CONGRUENT MINIMUM OR EUTECTIC? INFERRING Ω_s AND Ω_l FROM A NEAR-TOUCHING DIAGRAM

1. The question and the readings

An equimolar alloy of two contact metals melts at a temperature T* below the melting point of either metal. In the symmetric regular model this arrest is either a congruent minimum, where one solid solution melts without changing composition, or a eutectic, where two solids melt together. The task on this page is to find out which it is and to infer the interaction parameters of the solid and the liquid.

The two systems treated are model pairs of fcc contact metals, patterned on the pair Au–Ni. Within each pair both metals have the same melting point Tm and the same molar heat of fusion L. The results belong to these model pairs, not to gold and nickel.

All readings were made for this exercise and are rounded as data are.

Pair I
- melting point of both metals: Tm = 1400 K
- heat of fusion of both metals: L = 13.0 kJ/mol
- arrest of the equimolar alloy: T* = 1150 K
- anneal a: at 1000 K two solids coexist, with minority fraction x = 0.210
- anneal b: at 1100 K two solids coexist, with minority fraction x = 0.350

Pair II
- melting point of both metals: Tm = 1350 K
- heat of fusion of both metals: L = 12.4 kJ/mol
- arrest of the equimolar alloy: T* = 1060 K
- anneal d: at 1000 K two solids coexist, with minority fraction x = 0.150

The minority fraction is the mole fraction of the scarcer metal, averaged over the two coexisting solids. The standard errors are 2 K for every temperature, 0.005 for every x and 0.4 kJ/mol for L. All errors are taken as independent and small enough for first-order propagation.

2. Model and conventions

Gibbs energies are per mole of atoms, at constant pressure, counted from the pure solid metals. The phases are stress-free. The solid is one fcc solution phase with interaction parameter Ω_s, the liquid is one solution phase with parameter Ω_l, and no other phase forms. Both parameters and the entropy of fusion ΔS = L/Tm are independent of temperature. A positive Ω means that mixing costs enthalpy.

Instead of the mole fraction x we use m = 1 − 2x, which is zero for the equimolar alloy and ±1 for the pure metals. Then x(1 − x) = (1 − m²)/4, and the ideal entropy of mixing is R(ln 2 − w) with

w(m) = m atanh m + ½ ln(1 − m²).

Its derivative is dw/dm = atanh m, so w is zero at m = 0 and positive elsewhere. The two Gibbs energies are

G_s = Ω_s(1 − m²)/4 + RT(w − ln 2)
G_l = ΔS(Tm − T) + Ω_l(1 − m²)/4 + RT(w − ln 2).

Two temperatures organise the problem:

T_c = Ω_s/(2R)
T₀ = Tm + (Ω_l − Ω_s)/(4ΔS).

T_c is the top of the miscibility gap in the solid. The second derivative of G_s with respect to m is RT/(1− m²) − Ω_s/2, which is at least R(T − T_c). The solid curve is therefore convex at and above T_c, and below T_c it is concave at m = 0.

T₀ is the temperature at which the two curves cross at m = 0. Subtracting them gives

G_l − G_s = ΔS(T₀ − T) + (Ω_s − Ω_l)m²/4.   (1)

We take Ω_s > Ω_l, T₀ > 0 and Ω_l < 2RT₀. The last condition makes the liquid curve convex at T₀ and above. All three are checked once the parameters are known.

3. What the arrest means

Case 1: T₀ ≥ T_c. By (1), the liquid lies above the solid at every composition while T < T₀. At T₀ the curves touch at m = 0, where both have zero slope, and the solid is convex. Liquid and solid of the same composition are then in equilibrium. This is the congruent minimum, and T* = T₀.

Case 2: T₀ < T_c. At T₀ the equimolar solid is unstable against separation into two solids at m = ±m_b. Because G_s is even in m, the common tangent is horizontal and touches the two minima. Setting the slope of G_s to zero gives the binodal:

atanh(m_b)/m_b = T_c/T.   (2)

The left side is 1 + m²/3 + m⁴/5 + …, which rises from 1 without bound, so there is one positive solution for each T < T_c. Separation lowers the Gibbs energy of the equimolar solid by

D = G_s(0) − G_s(m_b) = Ω_s m_b²/4 − RT w(m_b).

Eliminating Ω_s with (2) leaves

D = −(RT/2)[m_b atanh m_b + ln(1 − m_b²)].   (3)

The liquid at m = 0 reaches the tangent when G_l(0) = G_s(m_b), that is, when

ΔS(T₀ − T) + D(T) = 0.   (4)

At T₀ the left side is D > 0. At T_c, where D vanishes, it is ΔS(T₀ − T_c) < 0. In between it falls steadily: m_b is a stationary point of G_s, so its own shift does not contribute to first order, and dD/dT = −R w(m_b) < 0. Equation (4) thus has one root T_e, and

T₀ < T_e < T_c.

No liquid is stable below T_e. For T < T₀ this follows from (1). For T₀ < T < T_e the convex liquid curve has its minimum at m = 0, above the tangent. The liquid is therefore above the solid at m_b, and by (1) the gap between the curves widens further out. At T_e the liquid touches the tangent at m = 0, and three phases coexist. This is the eutectic, and T* = T_e.

In both cases the equimolar alloy is fully liquid just above T*, because the minimum of the liquid curve at m = 0 then lies below every point of the solid curve. The arrest temperature alone does not name the case. Comparing it with T_c does:

T* ≥ T_c: congruent minimum
T* < T_c: eutectic.

This criterion does not need Ω_l. In the plane of Ω_s and Ω_l, the Pelton–Thompson map of diagram types, the two regions meet where T₀ = T_c, which is the line

Ω_s = (Ω_l + 4ΔS Tm)/(1 + 2ΔS/R).   (5)

4. Inverting the readings

Step 1. Equation (2), applied to an anneal at T_a with measured m = 1 − 2x, gives the top of the gap:

T_c = T_a f(m), with f(m) = atanh(m)/m.   (6)

Then Ω_s = 2RT_c.

Step 2. The sign of M = T* − T_c selects the case.

Step 3. Inserting the definition of T₀ into T* = T₀ or into (4) gives the liquid parameter:

congruent: Ω_l = Ω_s − 4L(1 − T*/Tm)   (7)
eutectic: Ω_l = Ω_s − 4L(1 − T*/Tm) − 4D(T*).   (8)

In (8), m_b is the binodal at T*, found from (2), not the composition measured at the anneal.

5. How the errors carry through

Error of T_c. The derivative of f is

f′(m) = [m/(1 − m²) − atanh m]/m² = 2m/3 + 4m³/5 + …

Since dm = −2dx, each anneal gives

σ²(T_c) = (2T_a f′ σ_x)² + (f σ_T)².   (9)

The first term vanishes as m → 0. An error in x therefore does little harm when the anneal is close to T_c. The temperature term does not vanish, because f tends to 1. Independent anneals are combined with weights 1/σ².

Error of the margin. T* and the anneals are separate readings, so σ²(M) = σ²(T_c) + σ_T². We call the case decided when |M| exceeds three standard errors.

Error of Ω_l. The partial derivatives of (8) are

with respect to Ω_s: 1 − m_b²
with respect to T*: 4L/Tm + 4R w(m_b)
with respect to L: −4(1 − T*/Tm)
with respect to Tm: −4L T*/Tm².

The first two use the stationarity of m_b once more: D changes by m_b²/4 per unit of Ω_s and by −R w per unit of T. For a congruent minimum, put m_b = 0. Each derivative is multiplied by the standard error of its quantity, and the products are added in squares.

The two branches join smoothly. Near T_c, equation (2) gives m_b² ≈ 3(T_c − T)/T and (3) gives D ≈ RT m_b⁴/12, so to leading order

4D ≈ 3R(T_c − T*)²/T*.   (10)

The correction is of second order in the distance from touching. Close to the boundary, Ω_l can be inferred well even while the case is still open.

A common scale error. If one thermocouple multiplies all temperatures by the same factor, (6) multiplies T_c by that factor, and T* changes likewise. The sign of M stays as it was.

6. Pair I: the near-touching case

Anneal a alone gives T_c = 1142.2 ± 6.7 K. The margin is M = 7.8 ± 7.0 K. It is positive but smaller than three standard errors, so the case is open.

Anneal b gives T_c = 1134.9 ± 3.2 K. The error in x contributes 2.5 K here, against 6.3 K for anneal a. The two results differ by 7.3 K, less than the standard error of their difference, 7.4 K, so they may be combined:

T_c = 1136.3 ± 2.9 K
M = 13.7 ± 3.5 K.

The margin is now 3.9 standard errors. The arrest is a congruent minimum. The entropy of fusion is ΔS = 9.29 J/(mol K), and the parameters are

Ω_s = 18.89 ± 0.05 kJ/mol
Ω_l = 9.61 ± 0.31 kJ/mol.

For this Ω_l, the boundary (5) lies at Ω_s = 19.05 kJ/mol. The inferred Ω_s is below it by 0.83 percent, which is the sense in which the diagram nearly touches.

Would a wrong choice of case have spoiled Ω_l? Suppose T_c lay above T* by the whole standard error of the margin from anneal a. By (10) the correction would be 1.1 J/mol, less than a hundredth of the standard error of Ω_l.

A trap for the notebook: do not recompute M from the two parameters as if their errors were independent. Holding Tm and ΔS fixed, M = T₀ − T_c would then carry an error of 9.2 K instead of 3.5 K, and the decision would be lost. The error of L enters Ω_l, but it has no place in a comparison of T* with T_c. Store the readings along with the parameters.

7. Pair II: the other side of the boundary

Anneal d gives T_c = 1239.0 ± 10.6 K. The margin is M = -179.0 ± 10.8 K, negative and larger in size than three standard errors. The arrest is a eutectic.

The plot below shows the binodal (2) of each pair against the minority fraction x, with T_c fixed at 1136.3 K for pair I and 1239.0 K for pair II, together with the anneals and the arrests. The arrest of pair I lies just above the top of its miscibility gap, while that of pair II cuts through the gap. Above this cut, the binodal of pair II is the continuation that the solid would follow if no liquid formed.

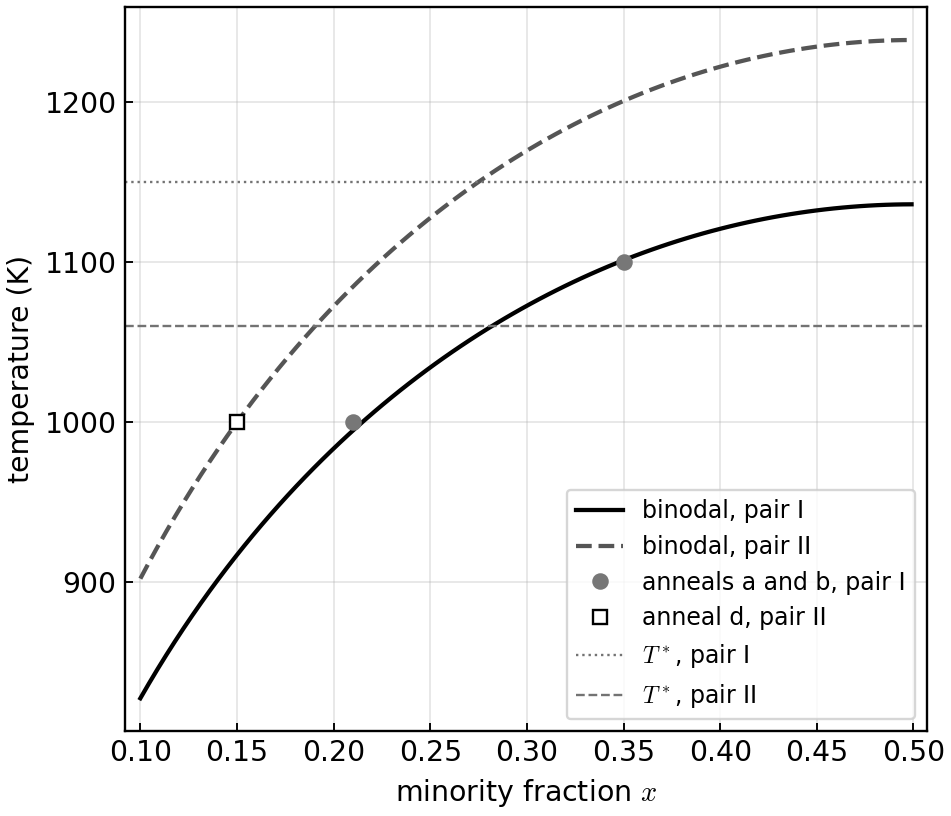

At T* the binodal equation (2) has the solution m_b = 0.6193, so each coexisting solid holds a minority fraction of 0.190. Equation (3) gives D = 156 J/mol. The parameters are

Ω_s = 20.60 ± 0.18 kJ/mol
Ω_l = 9.32 ± 0.38 kJ/mol.

Had the arrest been read as a congruent minimum, (7) would have given a liquid parameter too large by 4D = 0.63 kJ/mol, more than its standard error. Away from the boundary the choice of case matters.

The curves cross at m = 0 at T₀ = 1043.0 K, which is 17.0 K below the eutectic. By (4) this difference is D/ΔS. Solving (4) with the inferred parameters returns T_e = 1060.0 K, the measured arrest.

8. Checks and the next measurement

Both pairs satisfy the conditions of section 2: Ω_s > Ω_l, T₀ > 0 and Ω_l < 2RT₀. The largest value of Ω_l/(2R) is 578 K, below T₀ in both pairs.

The heat of fusion supplies more than three quarters of the variance of Ω_l in each pair. To sharpen Ω_l, repeat the calorimetry. To sharpen the decision between minimum and eutectic, leave L alone and improve T* and the anneals, since M contains nothing else.